Question: How do I convert charge trapping under constant-current stress into trapping under constant-voltage stress?

I want to compare two ways of stressing a 50 nm SiO₂ gate oxide on SiC at 450 K. In one I force a constant current density J₀ through the oxide. In the other I hold the voltage at the value that gives J₀ at the start. My model is that each injected electron is trapped with a fixed probability P, and that N trapped electrons per unit area lower the current at fixed voltage by a factor exp(−kN). Given the density trapped after a time t in the first test, what is the density trapped after the same time in the second? Where does k come from, and how do I convert the time needed to reach a given voltage shift?

Answer

Write CC for constant current, CV for constant voltage and q > 0 for the elementary charge. If both tests start from an uncharged oxide at the same injected current density J₀, the densities trapped after the same time t are related by

N_CV = (1/k) ln(1 + k N_CC), with N_CC = P J₀ t/q.

The constant k is the voltage shift per unit trapped density, multiplied by the logarithmic slope of the current–voltage curve. Both statements follow from the premises below.

1. Premises and conventions

(a) The oxide is a planar layer of thickness d and uniform permittivity ε, with the SiC at x = 0 and the gate at x = d. The gate is positive, so the SiC is the cathode and electrons enter at x = 0. Fields and current densities are counted positive from the gate towards the SiC. V is the voltage across the oxide. The gate voltage is taken to differ from V by a constant, so that changes in the two are equal. The temperature is constant.

(b) Trapped electrons are the sole space charge in the oxide. Their number per unit volume is n(x, t), and their number per unit area is N = ∫₀ᵈ n dx, with N = 0 at t = 0. The profile keeps its shape as it grows, so its centroid x̄ = (1/N) ∫₀ᵈ x n dx is a constant, with 0 < x̄ < d.

(c) Each injected electron is trapped with a probability P that is independent of the field, the time and N. A trapped electron stays trapped.

(d) The injected current density J is a smooth, increasing function of the field E at the cathode. The trapped charge acts on J through E.

(e) At fixed voltage, J = J₀ exp(−kN) with a constant k > 0. Section 3 obtains this form from (d) by expanding ln J to first order in N, and section 8 finds what the higher orders change for tunnelling injection.

(f) Both tests use identical oxides and start at the same voltage V₀. They therefore start with the same field E₀ = V₀/d and the same injected current density J₀.

In a time dt, J dt/q electrons are injected per unit area, and by (c) the fraction P of them is trapped. Both tests thus obey one rate equation,

dN/dt = P J/q.   (1)

They differ in how J depends on time.

2. What the trapped charge does to the cathode field

Let F(x) be the field in the oxide, so that F(0) = E. The field points towards decreasing x and the charge density is −qn. The two minus signs cancel in Gauss's law, which reads dF/dx = qn/ε. Integrating from the cathode,

F(x) = E + (q/ε) ∫₀ˣ n(x′) dx′.

The voltage is the integral of F across the oxide. In the resulting double integral, the charge at x′ contributes for every x between x′ and d, so exchanging the order of integration gives it the weight d − x′:

V = E d + (q/ε) ∫₀ᵈ (d − x′) n(x′) dx′ = E d + (q/ε)(d − x̄) N.

Define

a = q(d − x̄)/ε and ΔV = aN.   (2)

By (b), a is a positive constant. The cathode field is then

E = (V − ΔV)/d.   (3)

A charged oxide at voltage V has the same cathode field as an uncharged one at V − ΔV, and by (d) it has the same injected current. Trapping therefore shifts the whole current–voltage curve to higher voltage by ΔV, without changing its shape. This ΔV is the voltage shift meant throughout.

3. Where k comes from

Let J_u(V) be the current–voltage curve of the uncharged oxide, and let

γ = d(ln J_u)/dV at V = V₀

be its logarithmic slope at the starting point, taken to be positive. With the voltage held at V₀, equation (3) gives J = J_u(V₀ − aN). Taylor's theorem applied to the logarithm yields

ln J = ln J₀ − γaN + terms of order N².

Keeping the first-order term gives premise (e), with

k = γa = γ q(d − x̄)/ε, so that kN = γ ΔV.   (4)

The constant k is an area. Its reciprocal is the trapped density that lowers the current by a factor e.

For a definite injection law, take Fowler–Nordheim tunnelling through a triangular barrier of height Φ (an energy) with tunnelling mass m_t:

J = A E² exp(−B/E), B = 4 √(2 m_t Φ³)/(3qħ),   (5)

where A is a constant. The barrier ends at the distance Φ/(qE) from the cathode. For it to be triangular, and for (d) to hold, we require this distance to be less than d and all trapped charge to lie beyond it.

In the uncharged oxide E = V/d. From ln J = ln A + 2 ln E − B/E we get d(ln J)/dE = 2/E + B/E². With the abbreviation b = B/E₀, this gives

γ = (b + 2)/V₀ and k = (b + 2)/N_z, where N_z = V₀/a.   (6)

By (3), N_z is the trapped density that would bring the cathode field to zero at the voltage V₀.

4. Constant current

The source controls the current in the external circuit. By charge conservation and Gauss's law, the sum of conduction and displacement current densities is the same at every plane of the oxide and equals the external current density. Evaluated at the cathode, it is

J_ext = J + ε dE/dt.   (7)

Setting J_ext = J₀ gives ε dE/dt = J₀ − J(E), with E = E₀ at t = 0. Since J(E₀) = J₀, the constant E = E₀ solves this equation, and the solution is unique because J(E) is smooth. The cathode field thus stays at E₀, and the injected current density stays at J₀.

Equation (1) now has a constant right-hand side, and

N_CC(t) = P J₀ t/q.   (8)

To keep E fixed, the source must raise the voltage by the shift in (3):

V(t) = V₀ + ΔV_CC(t), with ΔV_CC = aN_CC = St and S = aPJ₀/q.   (9)

The voltage rises linearly in time at the rate S.

5. Constant voltage

Here the voltage stays at V₀, so the cathode field and the current fall as charge builds up. Putting (e) into (1),

dN/dt = (P J₀/q) exp(−kN).

Multiply both sides by exp(kN). The left side becomes the time derivative of exp(kN)/k, and the right side becomes a constant. Integrating from t = 0, where N = 0,

[exp(kN_CV) − 1]/k = P J₀ t/q.   (10)

Introduce the time constant

τ = q/(kPJ₀),   (11)

which by (8) is the time the CC test takes to trap the density 1/k. Then (10) reads exp(kN_CV) = 1 + t/τ, and therefore

N_CV(t) = (1/k) ln(1 + t/τ),   (12)

J_CV(t) = J₀ exp(−kN_CV) = J₀/(1 + t/τ).   (13)

The current has fallen to half its starting value at t = τ.

To relate this to the current in the external circuit, differentiate (3) at fixed V and use (1) and (2). This gives ε dE/dt = −P(1 − x̄/d) J, so (7) becomes

J_ext = [1 − P(1 − x̄/d)] J.

The bracket is constant. The external current, divided by its own starting value, therefore follows the same law 1/(1 + t/τ) as the injected current.

6. The conversion and its consequences

The right side of (10) is N_CC(t) from (8). Substituting it and taking the logarithm gives the result:

N_CV = (1/k) ln(1 + k N_CC).   (14)

The inverse conversion is

N_CC = [exp(kN_CV) − 1]/k.   (15)

Both hold at equal stress times, for all t ≥ 0, under premises (a) to (f). The quantities P, J₀ and t have dropped out, leaving k as the one parameter of the conversion.

Which test traps more. Put y = kN_CC = t/τ. For 0 < w < y we have 1/(1 + y) < 1/(1 + w) < 1. Integrating over w from 0 to y gives y/(1 + y) < ln(1 + y) < y, that is,

N_CC/(1 + kN_CC) < N_CV < N_CC.

At every t > 0 the CV test has trapped less than the CC test.

Short times. For kN_CC < 1 the series of the logarithm gives

N_CV = N_CC − k N_CC²/2 + k² N_CC³/3 − …

The tests agree to first order in time, because they start with the same current.

Long times. Equation (12) can be written as kN_CV = ln(t/τ) + ln(1 + τ/t), and the last term tends to zero as t/τ grows. In this limit each tenfold increase in time adds (ln 10)/k to N_CV, whereas it multiplies N_CC by ten.

Equal injected charge. Let Q = ∫₀ᵗ J dt′ be the charge injected per unit area. Integrating (1) gives N = PQ/q for any history of the current, so the two tests lie on the same straight line when N is plotted against Q. Their injected charges after a time t are

Q_CC = J₀t and Q_CV = J₀τ ln(1 + t/τ),

the second being the integral of (13). The whole difference between N_CC and N_CV comes from the smaller charge injected at constant voltage.

Power-law extrapolation. Define the local time exponent ν = d(ln N)/d(ln t). In the CC test ν = 1. In the CV test, with u = kN_CV = ln(1 + y), differentiation of (12) gives

ν = y/[(1 + y) ln(1 + y)] = [1 − exp(−u)]/u = ∫₀¹ exp(−uw) dw.   (16)

The integrand falls as u grows, so ν decreases steadily from 1 towards 0. Hence ln N_CV is a strictly concave function of ln t and lies below each of its tangents. A power law matched to the value and slope of N_CV at one time overestimates N_CV at all later times, and so predicts too short a time to reach a given higher density.

7. Voltage shifts and times to a criterion

Multiplying (14) by a and using k = γa turns it into a relation between voltage shifts:

ΔV_CV = (1/γ) ln(1 + γ ΔV_CC).   (17)

Likewise, (9) and (11) give τ = 1/(γS), and (13) becomes

J₀/J_CV = 1 + γ ΔV_CC = 1 + γSt.   (18)

The slope γ of the uncharged current–voltage curve and the drift rate S of the CC test thus fix the whole CV transient. There is no need to know P and x̄ separately, since they enter (17) and (18) through S. Equation (18) also gives a check of the premises: the reciprocal of the CV current must be linear in time, and its slope, divided by its starting value, must equal γS.

Now let a test end when the shift reaches a chosen value ΔV_c, which means a trapped density N_c = ΔV_c/a. Put u_c = kN_c = γΔV_c. Solving (8) and (12) for the time at which N = N_c gives

t_CC = τ u_c and t_CV = τ [exp(u_c) − 1].

Eliminating u_c, or dividing one time by the other,

t_CV = τ [exp(t_CC/τ) − 1], t_CV/t_CC = [exp(u_c) − 1]/u_c.   (19)

The ratio has the series 1 + u_c/2 + u_c²/6 + …, with all terms positive. It exceeds 1 and grows with u_c, so a CC time used without conversion underestimates the CV time to the same shift. At a given γΔV_c, the ratio is independent of P and J₀.

8. What the exponential premise leaves out

For the tunnelling law (5), the CV problem can be solved without premise (e). Put s = N/N_z. At fixed voltage, (3) gives E = E₀(1 − s), and for 0 ≤ s < 1 equation (5) becomes

J/J₀ = (1 − s)² exp[−bs/(1 − s)].   (20)

Using s/(1 − s) = s + s²/(1 − s) and kN = (b + 2)s, we can write this as J/J₀ = exp[−kN − r(s)], where

r(s) = bs²/(1 − s) − 2 ln(1 − s) − 2s = (b + 1)s² + (b + 2/3)s³ + …

The coefficient of sʲ is b + 2/j for every j ≥ 2, so r is positive for 0 < s < 1. At the same trapped density, the full law gives a smaller current than (e).

Call N_FN the density trapped at constant voltage under the full law, and let s_FN = N_FN/N_z. The CC result (8) did not use (e), so it stands. Separating variables in (1) and using (20),

N_CC/N_z = ∫ (1 − s)⁻² exp[bs/(1 − s)] ds, from s = 0 to s_FN.   (21)

Substitute v = s/(1 − s), for which dv = ds/(1 − s)². The integrand becomes exp(bv), and the integral is [exp(bv) − 1]/b with v taken at the upper limit. Solving for v and then using s = v/(1 + v),

N_FN = N_z L/(b + L), with L = ln(1 + b N_CC/N_z).   (22)

The integrand of (21) equals exp(kN + r), which is larger than the exp(kN) that led to (10). The integral therefore reaches a given N_CC at a smaller upper limit, and N_FN < N_CV for every t > 0. Expanding (14) and (22) in powers of N_CC, the first two orders agree, and the difference begins with

N_CV − N_FN = (b + 1) N_CC³/(3N_z²) + …

For tunnelling injection, (14) is thus an upper bound on the trapped density, and (22) gives the size of the excess.

For the time to a shift ΔV_c < V₀, set s_FN = ΔV_c/V₀ in (21). Since N_CC/N_z = t/[(b + 2)τ], the time under the full law is

t_FN = τ [(b + 2)/b] {exp[bΔV_c/(V₀ − ΔV_c)] − 1}.   (23)

9. Numerical illustration

Take d = 50 nm of SiO₂ on SiC at 450 K, with a starting oxide voltage V₀ = 35 V, so that E₀ = 7 MV/cm. We represent this stack by a model capacitor with the following assumed parameters:

• permittivity ε = 3.9 ε₀, where ε₀ is the vacuum permittivity;
• barrier height Φ = 2.5 eV;
• tunnelling mass m_t = 0.4 times the free-electron mass;
• prefactor A = 10⁻⁶ A/V²;
• trapping probability P = 10⁻⁷;
• trapped charge in a thin sheet at x̄ = 25 nm.

The temperature enters through these values, which are assumed to be the effective ones at 450 K. All the results below are the model's.

Equation (5) gives B = 171 MV/cm, so b = 24.4 and J₀ = 0.00124 A/cm². From (6) and (2),

γ = 0.754 V⁻¹, N_z = 3.02 × 10¹³ cm⁻², k = 8.75 × 10⁻¹³ cm².

The current falls by a factor e for each 1/k = 1.14 × 10¹² cm⁻² of trapped electrons. In the CC test the voltage rises at S = 9.01 × 10⁻⁴ V/s, and the time constant is τ = 1/(γS) = 1470 s. Equations (8), (14) and (13) then give:

t (s) | N_CC (cm⁻²) | N_CV (cm⁻²) | J_CV/J₀
60 | 4.66 × 10¹⁰ | 4.57 × 10¹⁰ | 0.961
600 | 4.66 × 10¹¹ | 3.91 × 10¹¹ | 0.710
6000 | 4.66 × 10¹² | 1.86 × 10¹² | 0.197

At the last of these times the CV cathode field has dropped to 6.57 MV/cm. The tunnelling distance Φ/(qE) is then 3.81 nm, its largest value during the test. This is less than x̄, so the condition stated after (5) is met throughout.

At that time kN_CC = 4.08, and the CV test has trapped 39.8 % as much charge as the CC test. The voltage shifts are ΔV_CC = 5.41 V and ΔV_CV = 2.15 V, and the CV time exponent (16) has fallen to ν = 0.49. The full tunnelling solution (22) gives N_FN = 1.82 × 10¹² cm⁻², which the logarithmic conversion exceeds by 2.3 %.

Finally, choose the criterion ΔV_c = 2 V, for which u_c = 1.51. The CC test reaches it after t_CC = 2220 s. By (19), the CV test reaches it after t_CV = 5180 s, or 2.33 times as long. With the full tunnelling law, (23) gives t_FN = 5390 s, which is 4.1 % longer than the converted time t_CV.

The two CV curves start along the straight CC line and then bend away from it, in this plot of trapped density against stress time for the model capacitor with V₀ = 35 V and τ = 1470 s. They therefore reach the horizontal line, the density N_c = 1.72 × 10¹² cm⁻² that gives the shift of 2 V, more than twice as late as the CC line does. The full tunnelling result (22) stays just below the logarithmic conversion (14), so the error of premise (e) is small here compared with the difference between the two tests.

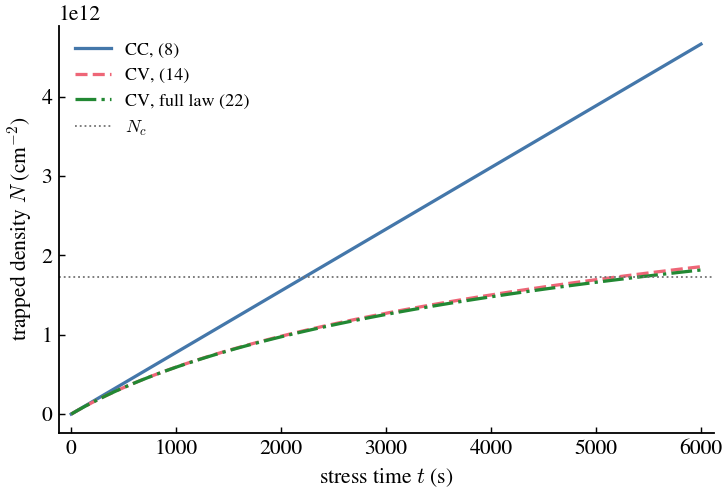

